Electron shading in a three-dimensional NAND channel hole

PROBLEM

A round channel hole of a model three-dimensional NAND stack has diameter D = 100 nm and aspect ratio A = depth/diameter = 60. Its floor is flat and electrically insulated. At the start of a plasma exposure all surfaces of the hole are uncharged.

Premises:
• Electrons cross the mouth uniformly and with a cosine-law angular distribution, the same as on an open surface.
• Inside the hole, electrons move in straight lines without collisions. A wall absorbs every electron that hits it.
• Ions are singly charged and travel parallel to the hole axis, so all ions that enter reach the floor.
• On an open surface the electron and ion current densities have equal magnitude, J = 20 A/m².

The shading factor S is the floor-averaged electron flux divided by the electron flux on an open surface.

(a) Derive S for a long trench and for a round hole. Evaluate both at A = 60, where A means depth/width for the trench.
(b) Find the mean numbers of electrons and ions that reach the floor of the hole per second at the start.
(c) Find the net initial current to the floor.

SOLUTION

Step 1. Turn the flux ratio into a fraction

Mouth and floor have equal areas. The floor-averaged flux relative to the open-surface flux is therefore the fraction of entering electrons that reach the floor.

Take all electrons with one direction, at angle θ to the vertical. They fill the mouth uniformly. On the way down through depth d, the whole patch shifts sideways by d tan θ.

▸ Stop and predict: which part of the shifted patch lands on the floor?

The part that overlaps the floor outline. Both cross-sections are convex, so a straight path from a point in the mouth to a point on the floor meets no wall. S is thus the overlap fraction, averaged over the cosine law. The weight of a solid angle dΩ is cos θ dΩ/π, which integrates to 1 over the hemisphere.

Step 2. The trench

Motion along the trench does not matter. Let ψ be the angle to the vertical of the path projected on the cross-section, and β the elevation of the path out of that cross-section. The direction components are

across: cos β sin ψ
along: sin β
down: cos β cos ψ

The weight cos θ dΩ equals the area element of the two horizontal components, which is cos²β cos ψ dβ dψ. Integrating cos²β from −π/2 to π/2 gives π/2. After division by π, the weight in ψ is ½ cos ψ dψ.

▸ Stop and predict: what is the overlap fraction of a strip of width w shifted by d|tan ψ|?

It is 1 − A|tan ψ|, with A = d/w, until it falls to zero at tan ψc = 1/A. The two signs of ψ contribute equally, so

S(trench) = ∫₀^ψc cos ψ (1 − A tan ψ) dψ
= sin ψc − A(1 − cos ψc).

Insert sin ψc = 1/√(1 + A²) and cos ψc = A/√(1 + A²):

S(trench) = √(1 + A²) − A.

Step 3. The round hole

Now the overlap is that of two circles of radius R = D/2 whose centres are d tan θ apart. Define u = d tan θ/D = A tan θ. The overlap consists of two equal circular segments. Each is a sector of area R² arccos u minus a triangle of area R² u√(1 − u²). Division by πR² gives the overlap fraction

f(u) = (2/π)[arccos u − u√(1 − u²)], 0 ≤ u ≤ 1,

and f = 0 for larger u. Integrating the cosine law over azimuth leaves the weight 2 sin θ cos θ dθ = d(sin²θ). Since tan θ = u/A,

sin²θ = u²/(A² + u²).

▸ Stop and predict: f contains an arccosine. Which operation removes it from the integral of f d(sin²θ)?

Integration by parts. The boundary terms vanish, because sin²θ = 0 at u = 0 and f = 0 at u = 1. With f′(u) = −(4/π)√(1 − u²),

S(hole) = (4/π) ∫₀¹ u²√(1 − u²)/(A² + u²) du.

Write u²/(A² + u²) = 1 − A²/(A² + u²). The first term contributes (4/π)(π/4) = 1, so

S(hole) = 1 − (4A²/π) K, K = ∫₀¹ √(1 − u²)/(A² + u²) du.

Set u = sin t:

K = ∫₀^(π/2) [(1 + A²)/(A² + sin²t) − 1] dt.

The substitution p = tan t gives

∫₀^(π/2) dt/(A² + sin²t) = ∫₀^∞ dp/[A² + (1 + A²)p²] = (π/2)/[A√(1 + A²)].

Hence K = (π/2)[√(1 + A²)/A − 1], and

S(hole) = 1 + 2A² − 2√(1 + A²)·A = [√(1 + A²) − A]².

At equal A, the hole factor is the square of the trench factor.

Step 4. Numbers for part (a)

▸ Stop and predict: √(1 + A²) and A nearly cancel at large A. How can the subtraction be avoided?

Multiply and divide by the sum √(1 + A²) + A. The numerator becomes 1:

S(trench) = 1/[√(1 + A²) + A].

At A = 60:

S(trench) = 0.00833
S(hole) = (0.00833)² = 6.94 × 10⁻⁵

Both factors are dimensionless.

Step 5. Arrival rates for part (b)

The hole depth is AD = 6000 nm, and the floor area is

a = πD²/4 = 7.85 × 10⁻¹⁵ m².

▸ Stop and predict: which of the two arrival rates contains S?

The electron rate. The ions travel along the axis and are not shaded. With elementary charge e = 1.602 × 10⁻¹⁹ C,

ions: Ja/e = (20 A/m²)(7.85 × 10⁻¹⁵ m²)/(1.602 × 10⁻¹⁹ C) = 9.80 × 10⁵ s⁻¹

electrons: S(hole) Ja/e = (6.94 × 10⁻⁵)(9.80 × 10⁵ s⁻¹) = 68.1 s⁻¹

The units reduce as (A/m²)(m²)/C = A/C = s⁻¹. The mean time between arrivals is 1.02 µs for ions and 14.7 ms for electrons.

Step 6. Net current for part (c)

▸ Stop and predict: what is the sign of the net current?

Ions bring positive charge and electrons negative charge, so

I(net) = Ja[1 − S(hole)].

Since S(hole) < 1, the current is positive. The ion current alone is Ja = 1.57080 × 10⁻¹³ A, and

I(net) = 1.57069 × 10⁻¹³ A.

The insulated floor therefore starts to charge positively. The result holds for the uncharged hole, since the derivation used straight electron paths.

Step 7. Check yourself

▸ Stop and predict: the depth doubles at fixed diameter. By what factor does the electron rate at the floor change?

For A much larger than 1, the ratio [√(1 + A²) + A]/A approaches 2, so S(hole) approaches 1/(4A²). Doubling A should reduce the rate to about a quarter. When A doubles from 60, the full formula gives the factor 0.2500, in agreement. For a trench the product A·S(trench) approaches ½, and the same change reduces the flux to about half.

The trench is compared with the round hole, and each full shading factor with its large-A limit, in the plot of S against A. On the logarithmic axes the hole curve falls twice as steeply as the trench curve at large A. Both full curves lie below their limits at small A and have merged with them well before A = 60, the marked value.

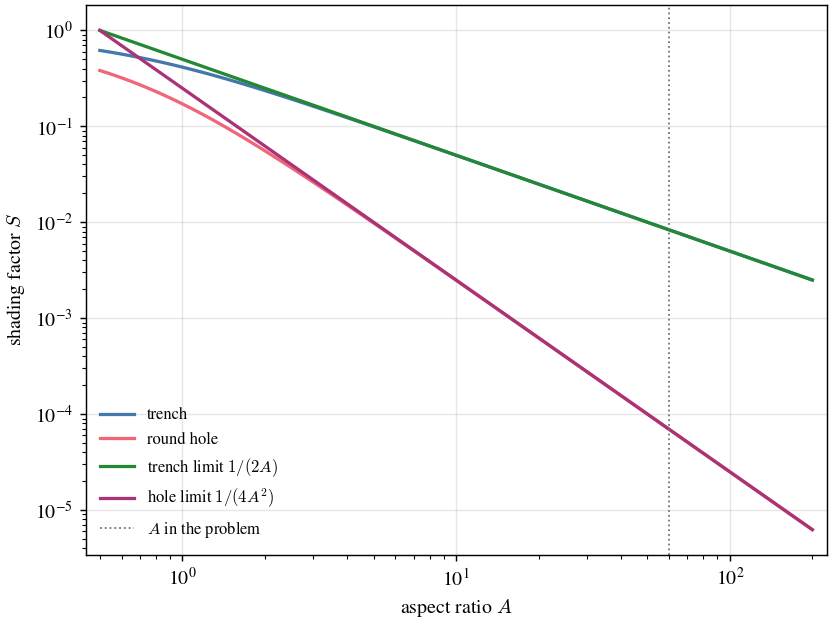

ANSWERS

(a) S(trench) = √(1 + A²) − A = 0.00833; S(hole) = [√(1 + A²) − A]² = 6.94 × 10⁻⁵.
(b) 68.1 electrons and 9.80 × 10⁵ ions per second.
(c) 1.57069 × 10⁻¹³ A, positive into the floor.